\section*{The orientation pattern an on-axis lens can have}

At an axial field point, a rotationally symmetric lens has no preferred transverse direction of its own. The pupil point does have one: the radius drawn to it from the axis. Polarisation effects must follow that radius, and this fixes their angular pattern. This tutorial derives the pattern and then reproduces it with one antireflection-coated surface, which needs two amplitudes per ray.

\subsection*{Conventions}

Let $(r,\varphi)$ be polar pupil coordinates, with $r=1$ at the rim, and let fields vary as $e^{-i\omega t}$. The Jones pupil $J(r,\varphi)$ is a complex $2\times2$ matrix that takes the input components $(E_x,E_y)$ to the output components. The input beam travels along the axis. An output ray is inclined, so its field is first turned about the tangential direction until the ray is parallel to the axis. This turn takes the field component in the plane of incidence (p) to the radial direction and leaves the perpendicular component (s) tangential.

The matrices used are
\begin{equation}
\sigma_1=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\sigma_2=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
R(\varphi)=\begin{pmatrix}\cos\varphi&-\sin\varphi\\ \sin\varphi&\cos\varphi\end{pmatrix}.
\end{equation}
Here $\sigma_1$ separates $x$ from $y$, $\sigma_2$ separates the two diagonals at $\pm45^\circ$, and $\sigma_3$ separates the two circular states. Together with the identity $I$ they span all $2\times2$ matrices.

\subsection*{The general statement}

The premises are a linear lens, symmetry under every rotation about the axis and under reflection in every plane containing the axis, and a Jones pupil that is smooth in the Cartesian pupil coordinates.

\textbf{Step 1: reflection.} Take the pupil point on the $x$ axis, $\varphi=0$. The reflection $y\to-y$ leaves this point in place and acts on the field as $\sigma_1$. Hence $J(r,0)=\sigma_1J(r,0)\sigma_1$. In the expansion
\begin{equation}
J(r,0)=a_0I+h\,\sigma_1+b\,\sigma_2+c\,\sigma_3
\end{equation}
this operation reverses the signs of $b$ and $c$, so both vanish. The matrix is diagonal, with a radial amplitude $j_r$ and a tangential amplitude $j_t$.

\textbf{Step 2: rotation.} Turning the pupil point through $\varphi$ must turn the fields with it:
\begin{equation}
J(r,\varphi)=R(\varphi)\begin{pmatrix}j_r&0\\0&j_t\end{pmatrix}R(-\varphi).
\end{equation}
Multiplying out gives
\begin{equation}
J(r,\varphi)=a_0(r)\,I+h(r)\left[\cos2\varphi\,\sigma_1+\sin2\varphi\,\sigma_2\right],
\end{equation}
\begin{equation}
a_0=\frac{j_r+j_t}{2},\qquad h=\frac{j_r-j_t}{2}.
\end{equation}
Both functions may be complex. For small $h/a_0$, the real part of this ratio describes unequal transmission of the radial and tangential fields, and the imaginary part describes a phase difference between them.

The reflection matters. Rotation alone would admit a term $c(r)\sigma_3$, because $\sigma_3$ commutes with $R$. It would also admit the pattern turned by $45^\circ$, namely $b(r)[-\sin2\varphi\,\sigma_1+\cos2\varphi\,\sigma_2]$.

\textbf{Step 3: smoothness.} Put $\zeta=r e^{i\varphi}$. The coefficients of $\sigma_1$ and $\sigma_2$ are smooth, and so is the combination $h(r)e^{2i\varphi}$. Its Taylor terms have the form
\begin{equation}
\zeta^m\bar\zeta^{\,k}=r^{m+k}e^{i(m-k)\varphi}.
\end{equation}
The angular factor requires $m=k+2$, so the powers of $r$ are $2k+2$:
\begin{equation}
h(r)=h_2r^2+h_4r^4+\dots
\end{equation}
Thus $h$ starts no lower than $r^2$. Symmetry does not require $h_2\neq0$, and the model below supplies a case with $h_2=0$.

\subsection*{The smallest lens: one coated surface}

Let a collimated i-line beam of wavelength 365 nm travel along the axis in a medium of index 1 and meet a convex spherical glass surface. This is the axial field point of a one-surface lens with its object at infinity. The model has assumed glass index $n_g=$ 1.5 and assumed film index $n_f=$ 1.4. The ratio of aperture radius to radius of curvature is assumed to be $s=$ 0.6.

All media are lossless and isotropic. The film has uniform thickness, a quarter wave at normal incidence, which is 65.2 nm here. Each ray is treated as a plane wave on a locally flat film.

A ray at pupil radius $r$ meets the sphere at an angle whose sine is $sr$. Snell's law gives the cosines in the outer medium, film and glass:
\begin{equation}
c_0=\sqrt{1-s^2r^2},\quad c_f=\sqrt{1-\frac{s^2r^2}{n_f^2}},\quad c_g=\sqrt{1-\frac{s^2r^2}{n_g^2}}.
\end{equation}
The film phase is $\delta=(\pi/2)c_f$.

For each polarisation, let $\eta$ be the ratio of tangential magnetic to tangential electric field, in units of its vacuum value at normal incidence. It equals $n_jc_j$ for s and $n_j/c_j$ for p, with $n_0=1$. Matching the tangential fields at both film boundaries gives the transmitted amplitude
\begin{equation}
\tau=\frac{2\sqrt{\eta_0\eta_g}}{(\eta_0+\eta_g)\cos\delta-i\left(\eta_0\eta_g/\eta_f+\eta_f\right)\sin\delta}.
\end{equation}
It is normalised so that $|\tau|^2$ is the transmitted fraction of the power. The path phase and the change in ray-tube area are common to both polarisations and depend on $r$ alone; they are left out because they cancel in $h/a_0$.

The incidence plane contains the axis, so $j_r=\tau_p$ and $j_t=\tau_s$. These two amplitudes are the whole model.

\subsection*{Closed-form solution}

Write $1/\tau=C\cos\delta-iG\sin\delta$, where
\begin{equation}
C=\frac12\left(\sqrt{\frac{\eta_g}{\eta_0}}+\sqrt{\frac{\eta_0}{\eta_g}}\right),\qquad
G=\frac12\left(\frac{\eta_f}{\sqrt{\eta_0\eta_g}}+\frac{\sqrt{\eta_0\eta_g}}{\eta_f}\right).
\end{equation}
Since $h/a_0=(\tau_p-\tau_s)/(\tau_p+\tau_s)$,
\begin{equation}
\frac{h}{a_0}=\frac{(C_s-C_p)\cos\delta-i(G_s-G_p)\sin\delta}{(C_s+C_p)\cos\delta-i(G_s+G_p)\sin\delta}.
\end{equation}
With $X=n_f/\sqrt{n_g}$, $Y=c_f/\sqrt{c_0c_g}$ and $Z=c_g/c_0$, the differences factor:
\begin{equation}
G_s-G_p=\frac12\left(X-\frac1X\right)\left(Y-\frac1Y\right),
\end{equation}
\begin{equation}
C_s-C_p=\frac12\left(\sqrt{n_g}-\frac1{\sqrt{n_g}}\right)\left(\sqrt Z-\frac1{\sqrt Z}\right).
\end{equation}

Now expand about the pupil centre. Both $C_s-C_p$ and $\cos\delta$ are of order $r^2$, so their product is of order $r^4$. The term of order $r^2$ therefore comes from $G_s-G_p$. Using
\begin{equation}
Y-\frac1Y=\frac{s^2r^2}{2}\left(1+\frac1{n_g^2}-\frac2{n_f^2}\right)+O(r^4)
\end{equation}
and $G_s+G_p\to X+1/X$, we obtain
\begin{equation}
\frac{h}{a_0}=\kappa r^2+O(r^4),\qquad
\kappa=\frac{s^2}{4}\,\frac{n_f^2-n_g}{n_f^2+n_g}\left(1+\frac1{n_g^2}-\frac2{n_f^2}\right).
\end{equation}
For the assumed indices, $\kappa=$ 0.00507. It is real and positive: near the centre, the radial field is transmitted more strongly than the tangential field.

\subsection*{A coating that removes the $r^2$ term}

Choose $n_f=\sqrt{n_g}$, which is 1.22 in the model, and keep the film a quarter wave thick at normal incidence. Then $X=1$ and $G_s=G_p=G$ at every radius. The ratio becomes
\begin{equation}
\frac{h}{a_0}=\frac{(C_s-C_p)\cos\delta}{(C_s+C_p)\cos\delta-2iG\sin\delta}.
\end{equation}
To leading order, $C_s-C_p=s^2r^2(n_g-1)(1-n_g^{-2})/(4\sqrt{n_g})$ and $\cos\delta=\pi s^2r^2/(4n_g)$. The denominator tends to $-2i$, so
\begin{equation}
\frac{h}{a_0}=i\Lambda r^4+O(r^6),\qquad
\Lambda=\frac{\pi s^4(n_g-1)(1-n_g^{-2})}{32\,n_g^{3/2}}.
\end{equation}
Here $\Lambda=$ 0.00192. The orientation pattern is unchanged, but it now starts as $r^4$ and begins as a phase difference.

\subsection*{Numbers against the general statement}

The first three data columns below belong to the film of index 1.4. The last two belong to the film of index $\sqrt{n_g}$. The columns $\kappa r^2$ and $\Lambda r^4$ are the leading terms; the others use the full closed forms.

\begin{center}
\begin{tabular}{cccccc}
\hline
$r$ & $\mathrm{Re}(h/a_0)$ & $\mathrm{Im}(h/a_0)$ & $\kappa r^2$ & $|h/a_0|$, $X=1$ & $\Lambda r^4$\\
\hline
1/4 & 3.23 × 10⁻⁴ & 2.86 × 10⁻⁶ & 3.17 × 10⁻⁴ & 7.67 × 10⁻⁶ & 7.51 × 10⁻⁶\\
1/2 & 0.00137 & 4.82 × 10⁻⁵ & 0.00127 & 1.31 × 10⁻⁴ & 1.20 × 10⁻⁴\\
3/4 & 0.00343 & 2.68 × 10⁻⁴ & 0.00285 & 7.38 × 10⁻⁴ & 6.09 × 10⁻⁴\\
1 & 0.00728 & 9.73 × 10⁻⁴ & 0.00507 & 0.00278 & 0.00192\\
\hline
\end{tabular}
\end{center}

Between $r=1/4$ and $r=1/2$, $|h/a_0|$ grows by a factor of 4.24 for the first film and 17.0 for the second. Pure $r^2$ and $r^4$ laws would give 4 and 16. At the rim, the second film has the smaller $|h/a_0|$.

How far from the pupil centre do the leading terms describe the two films? The plot shows $|h/a_0|$ against $r$ on logarithmic axes, with $n_g=$ 1.5 and $s=$ 0.6 for both films and $n_f=$ 1.4 for the first. Over the inner half of the radius each curve stays close to the straight line of its leading term, steeper for the second film, and towards the rim both rise visibly above these lines.

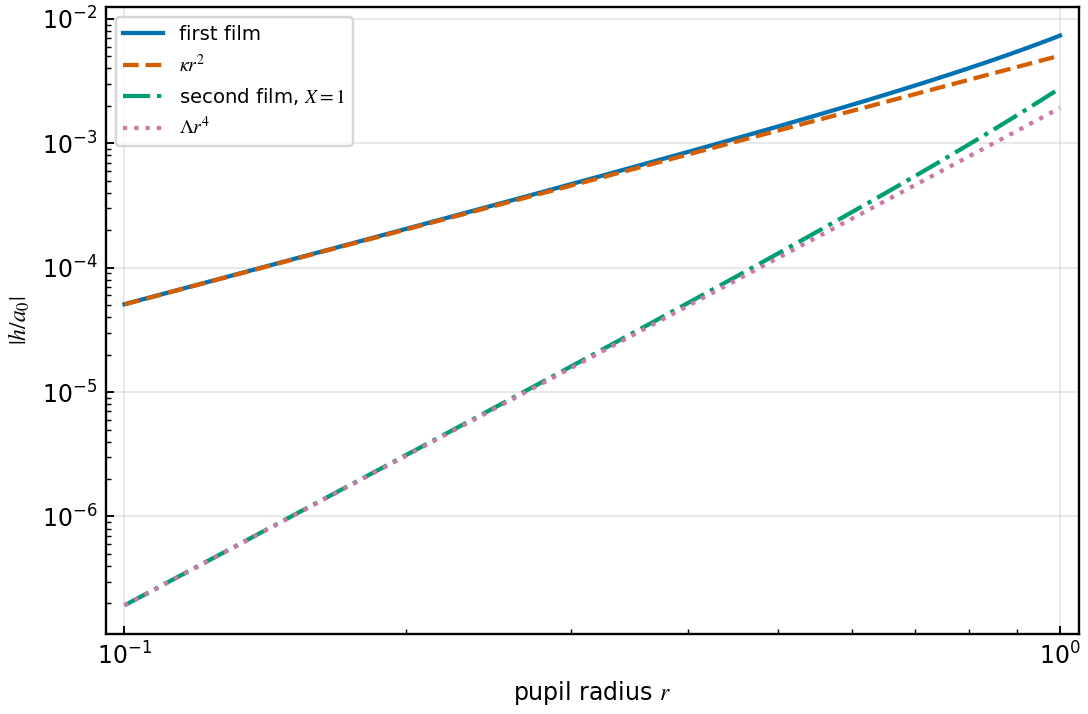

The match with the general statement can be read term by term. The model matrix is $\tau_sI+(\tau_p-\tau_s)\,\mathbf e_r\mathbf e_r^{T}$, where $\mathbf e_r=(\cos\varphi,\sin\varphi)^T$. Since
\begin{equation}
\mathbf e_r\mathbf e_r^{T}=\frac12\left[I+\cos2\varphi\,\sigma_1+\sin2\varphi\,\sigma_2\right],
\end{equation}
the allowed pattern appears at every radius, and the $\sigma_3$ coefficient is zero. The cosines depend on $r^2$, so $h$ contains even powers alone. Changing the film changes $h(r)$ but not the angular pattern.

\subsection*{What an $x$-polarised beam becomes}

The output components for unit $x$ input are
\begin{equation}
J_{xx}=a_0+h\cos2\varphi,\qquad J_{yx}=h\sin2\varphi.
\end{equation}
The $y$-polarised output vanishes on the $x$ and $y$ axes of the pupil. On a ring with $h\neq0$, its power has four equal maxima, on the diagonals. Averaged over a ring, its power is $|h|^2/2$ and the total power is $|a_0|^2+|h|^2$. For a uniformly illuminated aperture, the fraction of transmitted power converted to $y$ is
\begin{equation}
L=\frac{\int_0^1\frac12|h|^2\,r\,dr}{\int_0^1\left(|a_0|^2+|h|^2\right)r\,dr}.
\end{equation}
For the film of index 1.4, the model gives $L=$ 7.35 × 10⁻⁶.

\subsection*{From one surface to several}

In a centred lens, a ray from an axial object point stays in one plane containing the axis. Its radial and tangential amplitudes therefore multiply from surface to surface. If two surfaces have ratios $q_1$ and $q_2$ of $h$ to $a_0$, the pair has
\begin{equation}
\frac{h}{a_0}=\frac{q_1+q_2}{1+q_1q_2}.
\end{equation}
When each ratio starts as $\kappa_jr^2$ in the common pupil coordinate, the pair starts as $(\kappa_1+\kappa_2)r^2$. Coefficients of opposite sign can cancel, while the $2\varphi$ pattern remains.

\subsection*{Reading $h$ from a Jones-pupil map}

The angular pattern also gives a projection formula:
\begin{equation}
h(r)=\frac1{4\pi}\int_0^{2\pi}\left[(J_{xx}-J_{yy})\cos2\varphi+(J_{xy}+J_{yx})\sin2\varphi\right]d\varphi.
\end{equation}
Two further checks follow. The ring average of $J_{xx}-J_{yy}$ must vanish, and $J_{xy}=J_{yx}$ must hold at every point. A map that fails either check violates at least one of the stated symmetries in the chosen field convention.